# Arrest radius of an outgassing blister under a thinned wafer

## Statement

A thinned wafer is bonded to a carrier by a polymer adhesive, and the stack stands in vacuum. An amount $n$ of gas released by the adhesive is trapped in a circular debond of radius $a$, where it lifts the wafer into a blister. Under premises P1–P5 below, the energy release rate at the debond front is

$$G=\frac{3}{2\pi}\,\frac{nR_gT}{a^2},\tag{1}$$

where $R_g$ is the molar gas constant and $T$ the absolute temperature. Since $G$ falls as the blister grows, a front that needs the energy $\Gamma$ per unit area to advance stops at the **arrest radius**

$$a_*=\left(\frac{3}{2\pi}\,\frac{nR_gT}{\Gamma}\right)^{1/2}.\tag{2}$$

A debond whose initial radius $a_i$ is smaller than $a_*$ grows to $a_*$, and one with $a_i\ge a_*$ keeps its radius. Neither (1) nor (2) contains the flexural rigidity $D$ of the wafer. The rigidity sets the gas pressure $p_*$ and the centre height $w_*$ of a blister arrested at $a_*$:

$$p_*=\frac{\sqrt{128\,D\Gamma}}{a_*^2},\qquad w_*=a_*^2\sqrt{\frac{\Gamma}{32\,D}}.\tag{3}$$

### Premises and conventions

The radial coordinate is $r$, and the deflection $w(r)$ is positive away from the carrier, which is called upward. A prime denotes $d/dr$, and $\nabla^2w=w''+w'/r$. The abbreviation $\Theta=nR_gT$ stands for an energy. The energy release rate $G$ is the work that wafer and gas together deliver to the front per unit of newly debonded area, in the limit of a small advance.

- **P1, support.** Carrier and adhesive form a rigid, flat support that extends beyond the blister. The debond is circular, and the wafer is clamped at its edge: $w(a)=w'(a)=0$. The gas occupies the volume $V=\int_0^a w\,2\pi r\,dr$, so the cavity has no volume when the wafer is flat.
- **P2, plate.** The wafer is a uniform, isotropic, linearly elastic Kirchhoff plate of thickness $h\ll a$, Young's modulus $E$ and Poisson's ratio $\nu$, with $D=Eh^3/[12(1-\nu^2)]$. Its deflection is small compared with $h$. It carries no in-plane force from film stress or thermal mismatch, and its elastic energy is taken to be the energy of bending.
- **P3, gas.** The gas is ideal, $pV=\Theta$, with uniform absolute pressure $p$ and the temperature $T$ of the stack. No gas enters or leaves the cavity while the front moves.
- **P4, vacuum.** The pressure on the outer face of the wafer is zero.
- **P5, front.** The front advances while $G>\Gamma$ and rests when $G\le\Gamma$. The debond energy $\Gamma$ may depend on temperature, but not on position or radius. The motion is slow and without inertia, any excess $G-\Gamma$ being dissipated at the front. Debonded area does not bond again.

### Consequences

For the same dose $n$ at two temperatures $T_1$ and $T_2$, with debond energies $\Gamma_1$ and $\Gamma_2$, equation (2) gives

$$\frac{a_{*2}}{a_{*1}}=\left(\frac{T_2\,\Gamma_1}{T_1\,\Gamma_2}\right)^{1/2}.\tag{4}$$

At fixed $\Gamma$ the debonded area is proportional to $nT$. If $D$ is fixed as well, (3) shows that the height is proportional to $nT$ and the pressure to $1/(nT)$. The hotter arrested blister is then wider and taller, and it holds its gas at a lower pressure.

Setting $a_*=a_i$ in (2) gives the largest dose that an existing debond holds without growing:

$$n_c=\frac{2\pi\Gamma a_i^2}{3R_gT}.\tag{5}$$

### One dose at two plasma-process temperatures

A dose of 5 × 10⁻¹⁰ mol is trapped in a debond of initial radius 0.75 mm. A plasma process holds the stack at either 150 °C or 300 °C, that is, at 423.15 K or 573.15 K. The wafer is a model plate of thickness 50 µm, with an assumed Young's modulus of 130 GPa and an assumed Poisson's ratio of 0.28 at both temperatures, so that $D$ = 0.00147 N m. The debond energy has the assumed value 1 J/m². All values that follow belong to this model.

Cases I and II compare the two temperatures. Case III repeats case II with a wafer 75 µm thick. Case IV repeats case II with an assumed debond energy of 0.5 J/m², which represents an adhesive that is weaker when hot.

| Case | Temperature (°C) | $h$ (µm) | $\Gamma$ (J/m²) | $a_*$ (mm) | $p_*$ (kPa) | $w_*$ (µm) |
|---|---|---|---|---|---|---|
| I | 150 | 50 | 1 | 0.916 | 516 | 3.87 |
| II | 300 | 50 | 1 | 1.07 | 381 | 5.25 |
| III | 300 | 75 | 1 | 1.07 | 700 | 2.86 |
| IV | 300 | 50 | 0.5 | 1.51 | 135 | 7.42 |

By (5), the threshold dose is 3.35 × 10⁻¹⁰ mol in case I and 2.47 × 10⁻¹⁰ mol in case II. The trapped dose exceeds both, so the debond grows at either temperature. From case I to case II the arrest radius increases by 16.4 % and the area by 35.4 %, while the pressure falls by 26.2 %. The thicker wafer of case III has a flatter blister at a higher pressure, with the same radius as in case II. In case IV the higher temperature and the weaker bond act together, and the radius is 1.65 times that of case I.

If the blister of case II is cooled to 150 °C at unchanged $\Gamma$, equation (1) gives $G/\Gamma=T_1/T_2$ = 0.738. The front rests, and by P5 it does not retreat. For a fixed dose, the final radius of a blister that has grown is therefore set by the largest value of $T/\Gamma$ reached in the process, provided that this value is held until the front has arrested.

## First derivation: minimum of the free energy

At fixed temperature, the work that a system delivers in a reversible change equals the decrease of its Helmholtz free energy. This route minimises the free energy of plate and gas over the shape and the volume of the blister, and then differentiates it with respect to the debonded area.

### Bending energy

The principal curvatures of an axisymmetric deflection are $w''$ and $w'/r$. The bending energy of a Kirchhoff plate is

$$U=\frac D2\int_0^a\left[(\nabla^2w)^2-2(1-\nu)\,\frac{w''w'}{r}\right]2\pi r\,dr .$$

The second term is proportional to $\int_0^a w''w'\,dr=\tfrac12\left[w'(a)^2-w'(0)^2\right]$. This vanishes, because the slope is zero at the clamped edge by P1 and at the centre by symmetry. Hence

$$U=\frac D2\int_0^a(\nabla^2w)^2\,2\pi r\,dr .\tag{6}$$

### Separation of size and shape

Put $\rho=r/a$, and write $\langle f\rangle=\int_0^1 f\,2\pi\rho\,d\rho$ for an integral over the unit disc. Any clamped deflection that encloses the volume $V$ can be written

$$w(r)=\frac{V}{a^2}\,\varphi(\rho),\qquad\langle\varphi\rangle=1,$$

where the dimensionless shape $\varphi$ and its slope vanish at $\rho=1$. Each derivative with respect to $r$ brings a factor $1/a$, so the curvatures scale as $V/a^4$. Squaring them and multiplying by the area, which scales as $a^2$, turns (6) into

$$U=\frac{B\,D\,V^2}{2a^6},\qquad B=\left\langle(\nabla_\rho^2\varphi)^2\right\rangle ,\tag{7}$$

with $\nabla_\rho^2$ the Laplacian in the scaled coordinate. The pure number $B$ depends on the shape, and not on $a$, $V$ or $D$.

### The shape of least energy

The free energy of the gas does not depend on the shape at given $V$, so the equilibrium shape is the one that minimises $B$. Take the auxiliary function $g=2\rho^2-1$, for which $\nabla_\rho^2g=8$ and $\langle g^2\rangle=\pi/3$. In Green's second identity the boundary terms vanish because $\varphi$ is clamped, and so

$$\langle g\,\nabla_\rho^2\varphi\rangle=\langle\varphi\,\nabla_\rho^2g\rangle=8\langle\varphi\rangle=8 .$$

The Cauchy–Schwarz inequality then gives $8^2\le\langle g^2\rangle B$, or

$$B\ge B_0=\frac{192}{\pi}.\tag{8}$$

Equality holds when $\nabla_\rho^2\varphi$ is proportional to $g$. The function

$$\varphi_0=\frac3\pi\,(1-\rho^2)^2$$

is clamped, has $\langle\varphi_0\rangle=1$ and satisfies $\nabla_\rho^2\varphi_0=(24/\pi)\,g$. It therefore attains the bound, and $B=B_0$ for a blister of any size.

### The volume of least free energy

At fixed $n$ and $T$, the free energy of an ideal gas is $-\Theta\ln(V/V_r)$ plus a constant, where $V_r$ is an arbitrary reference volume. By P4 the surroundings do no work on the plate. Apart from a constant, the free energy of plate and gas is thus

$$F(V,a)=\frac{B_0DV^2}{2a^6}-\Theta\ln\frac{V}{V_r}.\tag{9}$$

Both terms are convex in $V$, so the stationary point is the minimum. The condition $\partial F/\partial V=0$ reads $B_0DV/a^6=\Theta/V$, which gives

$$V=a^3\sqrt{\frac{\Theta}{B_0D}},\qquad U=\frac\Theta2 .\tag{10}$$

The bending energy in equilibrium is the same at every radius, and the volume grows as $a^3$. Substituting (10) in (9) gives

$$F(a)=-3\Theta\ln\frac{a}{a_r}+F_r,\qquad F_r=\frac\Theta2-\Theta\ln\left(\frac{a_r^3}{V_r}\sqrt{\frac{\Theta}{B_0D}}\right),\tag{11}$$

with $a_r$ an arbitrary reference length. The rigidity appears in the constant $F_r$ and is absent from the term that depends on $a$. A change of $D$ multiplies the volume by the same factor at every radius, and the logarithm turns that factor into an additive constant.

### Release rate and arrest

An advance $da$ debonds the area $2\pi a\,da$, so

$$G=-\frac{1}{2\pi a}\frac{dF}{da}=\frac{3\Theta}{2\pi a^2},$$

which is (1). To locate the arrest, add the energy spent on debonding and form $\Phi(a)=F(a)+\pi a^2\Gamma$. Its derivatives are

$$\frac{d\Phi}{da}=2\pi a\,(\Gamma-G),\qquad\frac{d^2\Phi}{da^2}=\frac{3\Theta}{a^2}+2\pi\Gamma>0 .$$

The function $\Phi$ is convex and has a single minimum, at $G=\Gamma$, which is the radius (2). For $a<a_*$ the front advances and $\Phi$ decreases. For $a>a_*$ an advance would raise $\Phi$, and a retreat is excluded by P5. The arrest at $a_*$ is therefore stable.

The pressure $p=\Theta/V$ and the centre height $w_0=V\varphi_0(0)/a^2=\frac{3}{\pi}\,\frac{V}{a^2}$ follow from (10):

$$p^2=\frac{192\,D\,\Theta}{\pi a^6},\qquad w_0^2=\frac{3\Theta a^2}{64\pi D}.\tag{12}$$

Inserting $\Theta=2\pi\Gamma a_*^2/3$ and $a=a_*$ gives the two relations (3).

Between two radii $a$ and $b$ the volume grows by the factor $(b/a)^3$, and the gas does the work $\int p\,dV=3\Theta\ln(b/a)$. Since $U$ does not change, all of this work reaches the front. The internal energy of an ideal gas is constant at fixed temperature, so the gas draws the same amount as heat from the stack.

## Second derivation: work of the edge loads

This route solves the equilibrium equation of the plate and finds the force and the moment that the bond exerts at the front. It then releases those loads over a narrow ring and computes the work that the plate does against them.

### Deflection under pressure

With the sign convention that a positive moment produces positive curvature, the radial and circumferential bending moments per unit length are

$$M_r=D\left(w''+\nu\frac{w'}{r}\right),\qquad M_\theta=D\left(\frac{w'}{r}+\nu w''\right).$$

Let $Q(r)$ be the downward shear force per unit length that the outer part of the plate exerts on the disc of radius $r$. Vertical equilibrium of that disc requires $2\pi rQ=\pi r^2p$. Moment equilibrium of a plate element requires $Q=M_r'+(M_r-M_\theta)/r$. The terms in $\nu$ cancel in this combination, which leaves

$$D\,\frac{d}{dr}\left(\nabla^2w\right)=\frac{pr}{2}.$$

One integration gives $\nabla^2w=pr^2/(4D)+c_1$, and two more give

$$w=\frac{pr^4}{64D}+\frac{c_1r^2}{4}+c_2\ln\frac ra+c_3 .$$

A finite deflection at the centre requires $c_2=0$. The condition $w'(a)=0$ gives $c_1=-pa^2/(8D)$, and $w(a)=0$ then gives $c_3=pa^4/(64D)$. The deflection and the volume of a blister of radius $a$ are

$$w_a(r)=\frac{p\,(a^2-r^2)^2}{64D},\qquad V_a=\int_0^aw_a\,2\pi r\,dr=\frac{\pi pa^6}{192D}.\tag{13}$$

At the edge the bond supplies, per unit length, a moment $M=M_r(a)$ in the sense of increasing slope and a downward force $S=Q(a)$:

$$M=\frac{pa^2}{8},\qquad S=\frac{pa}{2}.\tag{14}$$

### Replacing the bond by restraints

Let the front advance from $a$ to a larger radius $b$, and put $s=b^2-a^2$, so that the new area is $\pi s$. Consider a plate clamped at $r=b$, with the pressure $p$ acting on its whole underside. Apply to it three restraints: the line moment $M$ and the line force $S$ on the circle $r=a$, and a downward pressure $p$ on the ring $a<r<b$.

The ring then carries no net load and stays flat, while the inner disc has the edge loads (14). The deflection is $w_a$, continued by zero over the ring, so this is the state before the advance. Without the restraints, and at the same pressure, the deflection would be $w_b$, given by (13) with $b$ in place of $a$. By superposition the restraints by themselves produce the deflection $w_a-w_b$.

Now scale all three restraints by a factor $\lambda$ that falls slowly from 1 to 0. The gas expands during this release, so write its pressure as $\chi p$, where $\chi$ depends on $\lambda$ and equals 1 at $\lambda=1$. The deflection and the volume at any stage are

$$w=\chi w_b+\lambda\,(w_a-w_b),\qquad V=\chi V_b-\lambda\,(V_b-V_a),\tag{15}$$

where $w_a$, $w_b$, $V_a$ and $V_b$ are all evaluated at the initial pressure $p$. The restraints act on $a\le r\le b$, where $w_a$ and its slope vanish. Their points of application therefore move according to $w=(\chi-\lambda)\,w_b$.

### Work done against the restraints

Let $L$ be the work that would be done against the full restraints in the displacement $w_b$:

$$L=2\pi a\left[-M\,w_b'(a)+S\,w_b(a)\right]+p\int_a^bw_b\,2\pi r\,dr .$$

From (13),

$$w_b'(a)=-\frac{pas}{16D},\qquad w_b(a)=\frac{ps^2}{64D},\qquad\int_a^bw_b\,2\pi r\,dr=\frac{\pi ps^3}{192D}.$$

With the edge loads (14), the three contributions add to

$$L=\frac{\pi p^2}{192D}\left(3a^4s+3a^2s^2+s^3\right).\tag{16}$$

The term of first order in $s$ comes from the edge moment, that of second order from the edge force, and that of third order from the pressure on the ring.

During the release the restraints have the strength $\lambda$, and the displacement changes by $w_b\,d(\chi-\lambda)$. The work delivered is

$$W=L\int_{\lambda=1}^{\lambda=0}\lambda\,d(\chi-\lambda)=L\left(\int_0^1\chi\,d\lambda-\frac12\right).\tag{17}$$

The second form follows by parts, since $\lambda(\chi-\lambda)$ vanishes at both ends.

The factor $\chi$ is bounded by the fact that the gas pressure does not rise when the volume grows. If $\chi$ exceeded 1, equation (15) would give $V>V_a$, a larger volume at a higher pressure. If $\chi$ were below $V_a/V_b$, it would give $V<V_a$, a smaller volume at a lower pressure. Both are excluded, so

$$\left(\frac ab\right)^6\le\chi\le1 .$$

As $b\to a$, both bounds tend to 1, and (17) gives $W/L\to\tfrac12$. Dividing by the new area and using (16),

$$G=\lim_{s\to0}\frac{W}{\pi s}=\frac{p^2a^4}{128D}=\frac{M^2}{2D}.\tag{18}$$

The edge moment supplies the whole of this limit.

### Closing with the gas law

Multiplying the volume in (13) by $p$ gives $pV=\pi p^2a^6/(192D)$. The combination $p^2/D$ occurs both here and in (18), and eliminating it removes the rigidity:

$$G=\frac{192}{128}\,\frac{pV}{\pi a^2}=\frac{3}{2\pi}\,\frac{pV}{a^2}.\tag{19}$$

With $pV=\Theta$ this is (1). At fixed dose and temperature $G$ decreases monotonically from infinity to zero as $a$ increases, so it equals $\Gamma$ at a single radius. By P5 the front advances below that radius and rests at or above it, which proves (2).

At arrest, (18) shows that the edge moment has the value $\sqrt{2D\Gamma}$. Equating this to $p_*a_*^2/8$ gives the pressure in (3), and $w_*=p_*a_*^4/(64D)$ from (13) gives the height. A stiffer plate needs a larger edge moment to advance the front, in proportion to $\sqrt D$. At given dose and radius it also confines the gas to a pressure that is larger in proportion to $\sqrt D$, and the two factors cancel.

## What each route assumes

### The free-energy route

The first route assumes that plate and gas stay in equilibrium with a heat bath during the advance, so that the work delivered is the decrease of $F$. It uses the ideal-gas law over a range of volumes, through the logarithm in (9), and it needs $n$ to be constant over that range.

From the plate it needs the scaling form (7), with a coefficient independent of $a$. The value of $B_0$ enters the pressure and the height, but it drops out of $G$. For any elastic energy $U=kV^2/a^m$ with constant $k$ and $m$, the same minimisation gives $U=\Theta/2$ and $V\propto a^{m/2}$, and hence

$$G=\frac{m\,\Theta}{4\pi a^2}.$$

The absence of the stiffness thus follows from an ideal gas combined with an energy that is quadratic in $V$ and a power of $a$. The factor $3/(2\pi)$ follows from the bending exponent $m=6$.

Any bending energy density that is a positive-definite quadratic form in the curvatures, with constant coefficients, has $m=6$ by the scaling that led to (7). The first route therefore extends to an anisotropic plate whose front is constrained to stay circular. It then gives (1) as the average of $G$ around the front, because it differentiates with respect to the total area. Under the isotropy of P2, that average is also the value at each point.

### The edge-load route

The second route assumes that the Kirchhoff equations hold up to the clamped edge, so that the action of the bond reduces to a line moment and a line force. It uses isotropy and axial symmetry to solve for the deflection, and linearity to superpose the states in (15). In return it gives the loads at the front and the local form $G=M^2/(2D)$.

It uses no thermodynamic potential and no heat bath. Up to (19), the one property required of the gas is that its pressure does not rise with its volume. Equation (19) therefore holds whether the small advance is isothermal, adiabatic or at constant pressure. The equation of state enters afterwards, at the current state of the blister. For a gas with $pV=Z\Theta$, the radius at which $G=\Gamma$ satisfies $a^2=3Z\Theta/(2\pi\Gamma)$, with $Z$ taken at the pressure of that state. If the compressibility factor $Z$ depends on pressure, the rigidity re-enters through it.

### Where the assumptions overlap

For an isothermal ideal gas the two routes agree over a finite advance as well. Put $\kappa=V_b/V_a=(b/a)^6$. The gas law $\chi pV=pV_a$, with $V$ from (15), gives

$$\lambda=\frac{\kappa\chi-1/\chi}{\kappa-1},$$

so that $\chi$ runs from 1 to $\kappa^{-1/2}$ during the release. The first form of (17) becomes

$$W=L\left(\frac12+\int_1^{\kappa^{-1/2}}\lambda\,d\chi\right)=\frac{L\,\ln\kappa}{2(\kappa-1)}.$$

The bracket in (16) equals $b^6-a^6$, so $L=p\,(V_b-V_a)=\Theta(\kappa-1)$. Hence $W=3\Theta\ln(b/a)$, which is the decrease of the free energy (11).

### Premises common to both routes

Both routes use the rigid clamp and the empty initial cavity of P1, and both need P5 to turn a release rate into an arrest radius. Both also use small deflection and vacuum, and these two premises impose conditions that depend on the rigidity.

**Small deflection.** If the points of the mid-plane move vertically, the deflection $w=w_0(1-\rho^2)^2$ produces a radial strain $w'^2/2$ and no circumferential strain. The stretching energy that P2 omits then has the density $Eh\,w'^4/[8(1-\nu^2)]=3Dw'^4/(2h^2)$. Integrating this density, and evaluating (6) for the same shape, gives

$$U_s=\frac{128\pi Dw_0^4}{35\,h^2a^2},\qquad U=\frac{32\pi Dw_0^2}{3a^2},\qquad\frac{U_s}{U}=\frac{12}{35}\left(\frac{w_0}{h}\right)^2 .$$

Allowing the mid-plane to relax radially cannot raise its energy, so this ratio is an upper bound for that shape. By (12), $w_0$ is proportional to $a$ at fixed dose and temperature, and the bound is largest at arrest. There it equals 0.21 %, 0.38 %, 0.050 % and 0.76 % in cases I to IV. By (3), $w_*/h$ varies as $h^{-5/2}$ at fixed dose, temperature, elastic constants and debond energy. The premise $w_*\ll h$ thus sets a lower limit on the thicknesses for which (2) has been derived.

**Vacuum.** Let a pressure $p_e$ act on the outer face. The plate then carries the net load $q=p-p_e$, and the second route applies with $q$ in place of $p$, while the gas law keeps the absolute pressure. Equations (18) and (19) become

$$G=\frac{q^2a^4}{128D}=\frac{3\Theta}{2\pi a^2}\,\frac{q}{q+p_e}.$$

At the new arrest radius $a_e$, the first form gives $q=p_*a_*^2/a_e^2$, where $a_*$ and $p_*$ are the vacuum values. With $y=a_e^2/a_*^2$ and $\varepsilon=p_e/p_*$, the second form gives $y\,(1+\varepsilon y)=1$. Its positive root yields

$$\frac{a_e}{a_*}=\left(\frac{2}{1+\sqrt{1+4\varepsilon}}\right)^{1/2}=1-\frac\varepsilon2+O(\varepsilon^2).$$

A plasma chamber pressure of 10 Pa reduces the radius by the fraction 9.7 × 10⁻⁶ in case I and 1.3 × 10⁻⁵ in case II. An outer pressure of 100 kPa reduces it by 7.4 % and 9.3 %. Since $p_*$ is proportional to $\sqrt D$, the arrest radius depends on the rigidity at any nonzero outer pressure, and it tends to the stiffness-independent value (2) as $p_e/p_*\to0$.

The outer pressure $p_e$ is varied in the plot, which shows the arrest radius $a_e$ for cases I to III at the fixed dose of 5 × 10⁻¹⁰ mol and debond energy of 1 J/m². Cases II and III, with wafers 50 µm and 75 µm thick, share the vacuum radius of 1.07 mm at low pressure and separate as $p_e$ rises, the stiffer wafer having the larger radius. Where a curve lies below the initial radius of 0.75 mm, the debond does not grow.

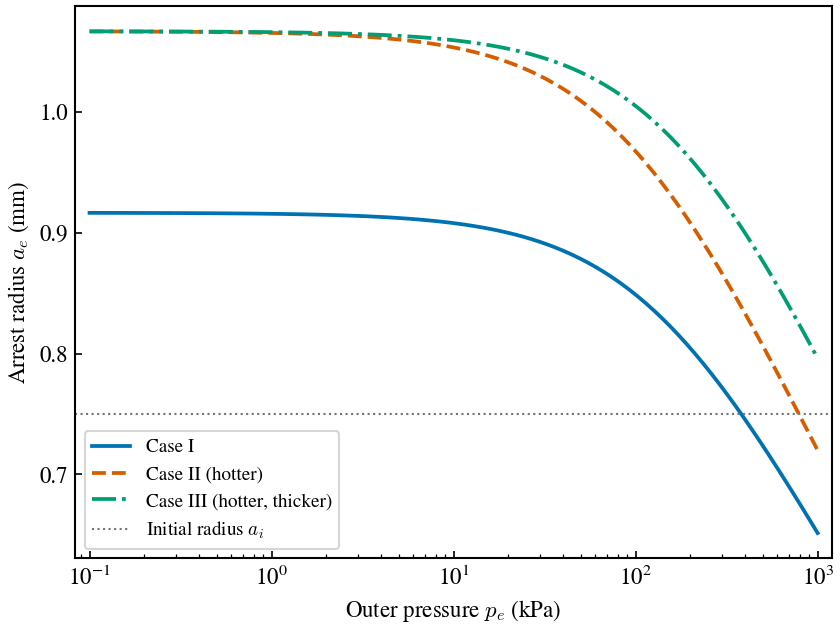

